# Linking a SIMS junction depth to a C–V overlap capacitance

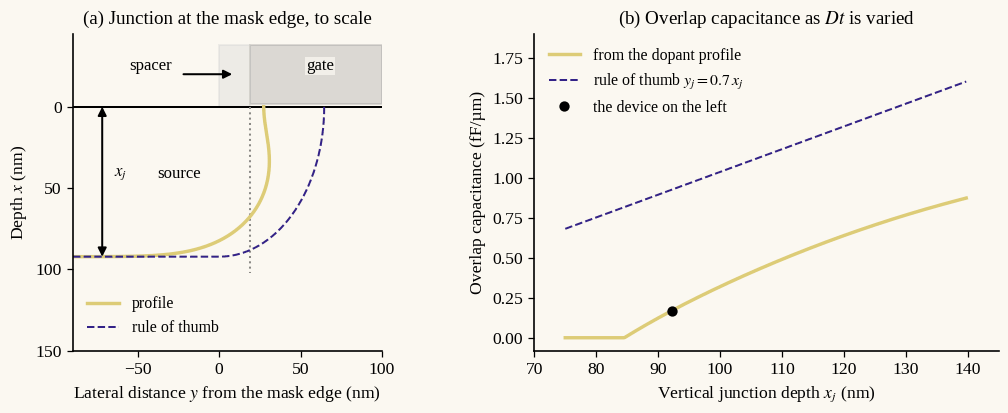

**Q:** I have the vertical junction depth $x_j$ from SIMS on a blanket monitor, and the gate–source overlap capacitance from C–V. How do I use a plot like this to connect them, and can I keep assuming a lateral junction at $0.7\,x_j$?

**A:** Turn the capacitance into a length first. The dashed line in (b) contains the conversion factor. It rises from about 0.75 fF/µm at 80 nm to 1.46 at 130 nm, a slope of 0.0142 fF/µm per nm of depth. Each nm of depth adds 0.7 nm of overlap under that rule, so

$$c = \frac{0.0142}{0.7} \approx 0.020\ \text{fF/µm per nm of overlap}.$$

Now divide the height of the black dot by $c$. The result should match a distance in (a): along the silicon surface, from the dotted gate edge to the yellow junction. Add the spacer width and you have the lateral junction position, measured from the mask edge.

## What a depth error costs

The yellow curve leaves zero near 85 nm and reaches about 0.32 fF/µm at 100 nm. That is 0.021 fF/µm per nm of depth; dividing by $c$ gives roughly 1 nm of lateral advance per nm of vertical advance. Between 130 and 140 nm the same sum gives only about 0.5.

So the ratio of the two positions is a poor guide to how they move together. Near the dot, extra diffusion widens the profile sideways and also carries dopant from the buried peak up to the surface. Both push the surface junction under the gate. An error of 1 nm in your SIMS depth therefore shifts the predicted capacitance by about 0.02 fF/µm, which is a sizeable fraction of the dot's value.

## Deciding about the 0.7 rule

Go straight up from the dot to the dashed line, then horizontally to the right. The yellow curve does not reach that level anywhere in the plotted range. For this process, no plausible SIMS error rescues the rule, so I'd drop it and use the profile curve.

Before you put your own data on the plot:

- **Match the process.** This is a calculated two-dimensional dopant profile, with inputs close to those of a silicon source–drain extension. Only the diffusion budget $Dt$ varies along the curve. A different implant, background doping, spacer or oxide needs a new one.
- **Subtract the fringing capacitance.** The plotted value is a parallel-plate term for the metallurgical overlap alone. Your C–V value also contains fringing fields and depends on bias.
- **Treat zero as a bound.** On the flat part, the surface junction hasn't passed the gate edge, and the capacitance can't tell you how far short it stops.

The run behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
